Effect of a wrong upper spectral bound on the Chebyshev filter

Conventions

The Hamiltonian H = K + V_loc + V_nl is a Hermitian n × n matrix in an orthonormal plane-wave basis, with eigenvalues ε_1 ≤ … ≤ ε_n and orthonormal eigenvectors ψ_i. The lowest N states are occupied, and ε_N < ε_(N+1).

The kinetic energy K is diagonal and non-negative, with largest entry K_max. The local potential is V_loc = F† diag(v) F, where F maps plane-wave coefficients to a real-space grid, F†F = 1, and the grid values v lie between v_min and v_max. Because F† diag(v_max − v) F and F† diag(v − v_min) F are positive semidefinite, the eigenvalues of V_loc lie in the same range.

The nonlocal part is V_nl = BDB†. The columns of B are n_p < n projectors with overlap matrix G = B†B, and D is Hermitian. The products B(DB†) and (DB†)B share their nonzero eigenvalues, and V_nl has rank below n, so its largest eigenvalue is

λ_nl = max(0, largest eigenvalue of DG). (1)

The filter of degree m ≥ 1 is the Chebyshev polynomial

p(E) = T_m(x), x = (2E − a − b)/(b − a),

with ε_N < a < b. Write W = b − a for the width, g = a − ε_N for the margin below it, and d = ε_n − b. A positive d means that b underestimates the top of the spectrum.

One pass replaces a block X of M vectors, N ≤ M < n, by p(H)X. Orthonormalisation and Rayleigh–Ritz rotation leave its span unchanged and are omitted. Rank the eigenvectors by decreasing |p(ε_i)| and call the first M dominant. The premises are:

(P1) H, a, b and m stay fixed, and the arithmetic is free of rounding.
(P2) The ratio ρ of the (M + 1)th modulus to the Mth is below 1.
(P3) The M × M matrix of components of the starting block along the dominant eigenvectors is invertible.

Statement

1. Mirror symmetry. On [a, b], |p| ≤ 1. At a distance s outside either end,

|p(b + s)| = |p(a − s)| = A(s) = cosh(mγ), γ(s, W) = 2 arsinh √(s/W). (2)

2. Underestimate. The span of the block converges to that of the dominant eigenvectors, with an error of order ρ^k after k passes. Let J count the eigenvalues at or above b + g. If J ≤ M − N, the limit contains all occupied states. If J > M − N, it is orthogonal to ψ_N. Without spare vectors (M = N), filtering therefore succeeds for d < g and fails for

d > a − ε_N. (3)

3. Overestimate. The least degree that amplifies ψ_N by a prescribed factor Λ > 1, relative to the bound 1 on [a, b], is the number

μ = arcosh(Λ)/γ(g, W) (4)

rounded up. If the tight width W = ε_n − a > 0 is replaced by (1 + f)W, with f > 0 and a fixed, μ becomes μ′, where

√(1 + fW/(W + g)) < μ′/μ < √(1 + f). (5)

The ratio tends to √(1 + f) as g/W → 0.

4. Safe bound. Weyl's inequality holds in the form

ε_n ≤ b_W = K_max + v_max + λ_nl, (6)

so the choice b = b_W gives J = 0.

First derivation: recurrence, block elimination and Rayleigh quotient

Mirror symmetry. Define T_m by T_0 = 1, T_1 = x and T_(m+1) = 2xT_m − T_(m−1). The characteristic roots z and 1/z obey z + 1/z = 2x, and the starting values give

T_m = (z^m + z^(−m))/2.

Inside the interval z = e^(iθ), so T_m = cos mθ and |p| ≤ 1. At E = b + s one has x = 1 + 2s/W and z = e^γ with cosh γ = 1 + 2s/W, that is, sinh²(γ/2) = s/W. At E = a − s, x has the opposite sign and z = −e^γ, which multiplies T_m by (−1)^m. This proves (2), and A rises strictly with s.

Underestimate. In the eigenbasis, split the starting block into its dominant rows X_1 and the remaining rows X_2. Split p(H) likewise into diagonal blocks P_1 and P_2. After k passes the two parts are P_1^k X_1 and P_2^k X_2. Multiplying on the right by the inverse of the first preserves the span, turns the first part into the unit matrix, and turns the second into

Z_k = P_2^k X_2 X_1^(−1) P_1^(−k).

In the spectral norm,

‖Z_k‖ ≤ ρ^k ‖X_2 X_1^(−1)‖, (7)

which tends to zero.

By (2), the states with modulus at least A(g) are the N occupied states and the J states at or above b + g. If N + J ≤ M, all are dominant. If N + J > M, the (M + 1)th modulus is at least A(g). By (P2) every dominant modulus then exceeds A(g), so ψ_N is not dominant and is orthogonal to the limit. For M = N a single eigenvalue above b + g suffices, which is (3).

For M = N, a ≤ ε_(N+1) and 0 ≤ d < g, the largest unwanted modulus is A(d). Hence ρ = A(d)/A(g), which rises to 1 as d approaches g.

Overestimate. Solving cosh(μγ) = Λ gives (4). With u = √(g/W),

μ′/μ = arsinh(u)/arsinh(u/√(1 + f)).

Numerator and denominator vanish at u = 0. By Cauchy's mean value theorem their ratio equals the ratio of their derivatives at some ξ with 0 < ξ < u:

μ′/μ = √(1 + f/(1 + ξ²)).

Inserting the two extremes ξ² = g/W and ξ = 0 gives (5).

Safe bound. For the normalised top eigenvector,

ε_n = ⟨ψ_n|K|ψ_n⟩ + ⟨ψ_n|V_loc|ψ_n⟩ + ⟨ψ_n|V_nl|ψ_n⟩.

Each Rayleigh quotient is at most the largest eigenvalue of its matrix, which proves (6).

Second derivation: zero counting, determinants and exponentials

Mirror symmetry. Define T_m as the polynomial of degree m with T_m(cos θ) = cos mθ. Then |p| ≤ 1 on [a, b], and p equals ±1 at both ends and at m − 1 interior extrema. The polynomial p² − 1 has simple zeros at a and b and double zeros at these extrema, which accounts for its degree 2m. The polynomial (E − a)(E − b)(dp/dE)² has the same zeros. Comparing leading coefficients gives

(E − a)(E − b)(dp/dE)² = m²(p² − 1).

At both E = b + s and E = a − s, the product (E − a)(E − b) equals s(s + W). On either side A = |p| starts from 1 and exceeds 1 for s > 0, and its derivative has no zero there. Therefore

dA/√(A² − 1) = m ds/√(s(s + W)).

Integration gives the same function on both sides:

arcosh A(s) = mγ, γ = ∫_0^s dt/√(t(t + W)) = 2 arsinh √(s/W). (8)

This is (2).

Underestimate. Let Y = p(H)^k X have rows y_i in the eigenbasis. The weight of ψ_i in its span is w_i = y_i (Y†Y)^(−1) y_i†. Deleting row i changes Y†Y to Y†Y − y_i†y_i and, by the matrix determinant lemma, multiplies its determinant by 1 − w_i. The Cauchy–Binet formula expands both determinants over sets S of M rows:

w_i = Σ_(S containing i) |det Y_S|² / Σ_S |det Y_S|², (9)

|det Y_S| = |det X_S| ∏_(j in S) |p(ε_j)|^k.

By (P2) the dominant set has the largest product of moduli, and every other set has at most ρ times that product. By (P3) its minor is nonzero. Thus w_i tends to 1 for its members and to 0 for the other states, with errors of order ρ^(2k) in weight and ρ^k in amplitude.

Suppose J ≤ M − N and the dominant set omits an occupied state. Then one of its members has modulus below A(g), and exchanging the two raises the product, a contradiction. Suppose instead J > M − N and the set contains ψ_N. Then a state of modulus at least A(g) lies outside it, and exchanging this for ψ_N does not lower the product, contrary to (P2). This proves statement 2.

Overestimate. Equation (8) with A(g) = Λ gives (4). Widening the interval divides the integrand of γ by

√((t + (1 + f)W)/(t + W)) = √(1 + fW/(t + W)).

For 0 < t < g this factor lies strictly between the two bounds in (5). The integrand is positive, so the ratio μ′/μ of the two integrals does too.

Safe bound. For a Hermitian matrix Q and τ > 0, the norm ‖exp(τQ)‖ is the exponential of τ times the largest eigenvalue of Q. The Lie product formula reads

exp(τH) = lim_(j→∞) [exp(τK/j) exp(τV_loc/j) exp(τV_nl/j)]^j.

The norm is submultiplicative, so every term of this sequence has norm at most exp(τb_W). Hence exp(τε_n) ≤ exp(τb_W), which is (6).

What each route assumes

Both routes take a Hermitian matrix in an orthonormal basis, and both use (P1) to (P3) for statement 2. Neither assumes that the three parts of H commute, that D has a definite sign, or that g/W is small.

The first route assumes the three-term recurrence. It uses (P3) to invert X_1, which supplies the constant in (7). Its safe bound rests on the additivity of expectation values.

The second route assumes the degree of the polynomial and its m + 1 points of unit modulus. It uses (P3) as the nonvanishing of one minor and obtains the weight (9) of each state. Its safe bound rests on the Lie product formula, which applies because n is finite.

Example: a model with the gap of ZnO

Put ε_N = 0 and a = ε_(N+1), and take g = 3.44 eV, the compiled band gap of ZnO (Miglio 2020). The remaining parameters are assumed, and the results are the model's. They are K_max = 800 eV, v_min = −100 eV, v_max = 20 eV, and M − N = 16 spare vectors. There are n_p = 32 orthonormal repulsive projectors, one per zinc site, with D equal to D_0 = 1000 eV times the unit matrix. By (1), λ_nl = D_0.

On the span of the projectors, every Rayleigh quotient of H is at least L = v_min + D_0 = 900 eV. By the Courant–Fischer theorem, at least n_p eigenvalues lie at or above L.

Omitting V_nl from the bound gives b = K_max + v_max = 820 eV. These eigenvalues then exceed b by at least 80 eV, which is more than g. At degree m = 20, equation (2) amplifies ψ_N by 6.73 per pass and each of these states by at least 1.13 × 10⁵. Since J ≥ n_p > M − N, the iteration loses ψ_N.

The amplification A(d) of the top state is compared with the amplification A(g) of ψ_N in the plot, which shows their ratio against d for three degrees at fixed b = 820 eV and g = 3.44 eV. All curves cross 1 at d = g, so a higher degree steepens the crossing but does not move the threshold (3). The model has d ≥ L − b = 80 eV, far beyond this point, and at m = 20 its top state gains on ψ_N by a factor of at least 1.7 × 10⁴ per pass.

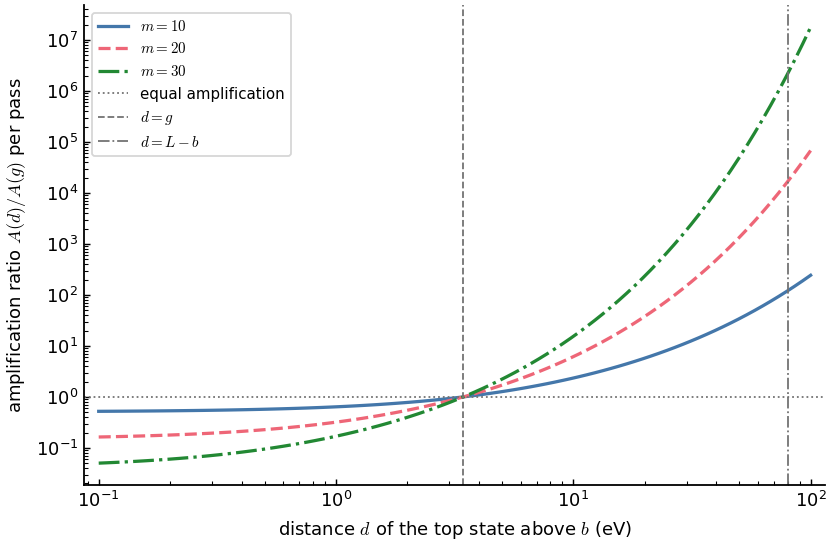

The safe bound is b_W = 1820 eV. Because ε_n ≥ L, it overestimates the width by a fraction f of at most (b_W − L)/(L − a) = 1.03. For Λ = 100, equation (4) gives μ′ = 60.9 with b_W, while the tight bound needs μ of at least 42.8. In the least favourable case, ε_n = L, the ratio is 1.4230, between the limits 1.4220 and 1.4234 of (5).